\section*{Avoided crossing in a quadruple-mass gyroscope}

\subsection*{Problem}

A quadruple-mass silicon gyroscope is modelled by two linear, undamped antiphase modes of equal modal mass, with coordinates $x$ and $y$. At rest their angular frequencies are $\omega_{x,y}=\omega_0\pm D/2$, with a split $D/2\pi=0.1$~Hz. Assume for the model a mean frequency $\omega_0/2\pi=2000$~Hz, an angular gain $k=0.95$, and the centrifugal softening of a point mass. The chip turns at a constant rate $\Omega$ about its normal, positive from $x$ toward $y$. A direct frequency readout measures the eigenfrequencies $\omega_\pm$ and reports $\Omega_{\mathrm{ind}}=(\omega_+-\omega_-)/2k$.

(a) Derive $\omega_\pm$ for slow rotation.

(b) Find the readings at 1, 20 and 200~deg/s.

(c) Above what rate is the relative error at most $\varepsilon=0.01$? What split meets this tolerance at $\Omega_t=10$~deg/s?

\subsection*{Solution}

\textbf{(a)} We define $k$ so that the Coriolis coupling is $2k\Omega$; a point mass has $k=1$. In the chip frame,
\begin{equation}
\ddot x-2k\Omega\dot y+a^2x=0,\qquad
\ddot y+2k\Omega\dot x+b^2y=0,
\end{equation}
where $a=\sqrt{\omega_x^2-\Omega^2}$, $b=\sqrt{\omega_y^2-\Omega^2}$ and $|\Omega|<\omega_y$. For motion proportional to $e^{i\omega t}$, the determinant must vanish:
\begin{equation}
\omega^4-(a^2+b^2+4k^2\Omega^2)\,\omega^2+a^2b^2=0.
\end{equation}
The positive roots obey $\omega_+^2+\omega_-^2=a^2+b^2+4k^2\Omega^2$ and $\omega_+\omega_-=ab$. Hence $(\omega_+\pm\omega_-)^2=(a\pm b)^2+4k^2\Omega^2$, and
\begin{equation}
\omega_\pm=\sqrt{\frac{(a+b)^2}{4}+k^2\Omega^2}\pm\sqrt{\frac{(a-b)^2}{4}+k^2\Omega^2}.
\end{equation}
To second order in $\Omega$, $a+b=2\omega_0(1-\eta)$ and $a-b=D(1+\eta)$, with $\eta=\Omega^2/(2\omega_x\omega_y)$. For $D\ll\omega_0$, $|\Omega|\ll\omega_0$ and $k$ near 1, we drop relative corrections of order $(\Omega/\omega_0)^2$ in each square root; this ratio is $7.72 \times 10^{-8}$ at the highest rate in (b). Then
\begin{equation}
\boxed{\omega_\pm\simeq\omega_0\pm\sqrt{(D/2)^2+(k\Omega)^2}}
\end{equation}
For $D=0$ the branches $\omega_0\pm k\Omega$ cross at rest. For $D>0$ the crossing is avoided, with a minimum gap $D$.

\textbf{(b)} The reading is
\begin{equation}
\Omega_{\mathrm{ind}}=\sqrt{\Omega^2+\Omega_c^2},\qquad \Omega_c=\frac{D}{2k}.
\end{equation}
It is even in $\Omega$, so it carries no information on the sense of rotation. With $D=2\pi\times0.1\,\mathrm{Hz}=0.628\,\mathrm{rad/s}$,
\begin{equation}
\Omega_c=\frac{0.628\,\mathrm{rad/s}}{2\times0.95}=0.331\,\mathrm{rad/s}=18.9\,\mathrm{deg/s}.
\end{equation}
The relative error is $\delta=\Omega_{\mathrm{ind}}/|\Omega|-1$, and the slope is $d\Omega_{\mathrm{ind}}/d|\Omega|=|\Omega|/\Omega_{\mathrm{ind}}$. The model gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Omega$ (deg/s) & $(\omega_+-\omega_-)/2\pi$ (Hz) & $\Omega_{\mathrm{ind}}$ (deg/s) & $\delta$ & slope\\
\hline
1 & 0.1001 & 18.97 & $18.0$ & $0.0527$\\
20 & 0.1454 & 27.55 & $0.378$ & $0.726$\\
200 & 1.060 & 200.9 & $0.00448$ & $0.996$\\
\hline
\end{tabular}
\end{center}

For $|k\Omega|\ll D/2$ the response is quadratic, $\Omega_{\mathrm{ind}}\simeq\Omega_c+\Omega^2/(2\Omega_c)$, and its slope vanishes at rest. Subtracting the offset $\Omega_c$ therefore does not make it linear. For $|k\Omega|\gg D/2$, $\Omega_{\mathrm{ind}}\simeq|\Omega|+\Omega_c^2/(2|\Omega|)$, which approaches proportionality to $|\Omega|$.

The reading $\Omega_{\mathrm{ind}}$ is plotted against $|\Omega|$ for $D/2\pi=0.1$~Hz and $k=0.95$, together with its quadratic approximation and the straight line of a gyroscope without a split. It starts flat at the offset $\Omega_c=18.9$~deg/s and follows the parabola while $|\Omega|$ is well below $\Omega_c$. At higher rates it falls below the parabola and approaches the straight line slowly from above.

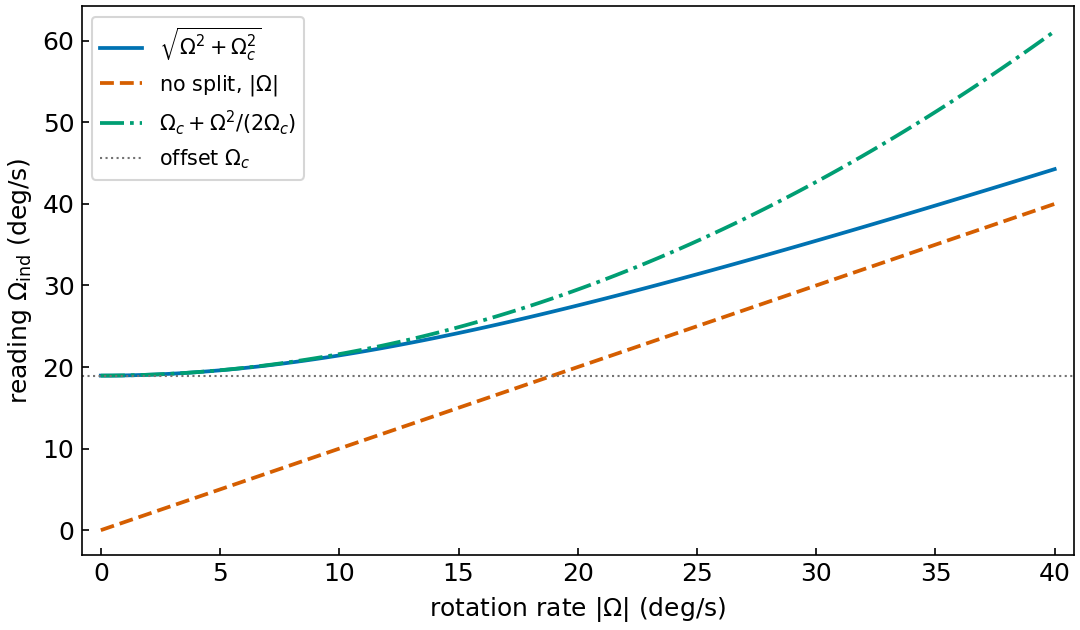

\textbf{(c)} The condition $\delta\le\varepsilon$ is equivalent to $1+\Omega_c^2/\Omega^2\le(1+\varepsilon)^2$, that is,
\begin{equation}
|\Omega|\ge\frac{\Omega_c}{\sqrt{\varepsilon(2+\varepsilon)}}
=\frac{18.95\,\mathrm{deg/s}}{0.1418}
=134\,\mathrm{deg/s}.
\end{equation}
Of the three rates in (b), the highest meets the tolerance and the other two fail it. Solving the same inequality for the split at $\Omega_t=0.175$~rad/s gives
\begin{equation}
\frac{D}{2\pi}\le\frac{k\Omega_t}{\pi}\sqrt{\varepsilon(2+\varepsilon)}=0.00748\,\mathrm{Hz}.
\end{equation}
To meet the tolerance at 10~deg/s, the model's split must be reduced by a factor of at least 13.4.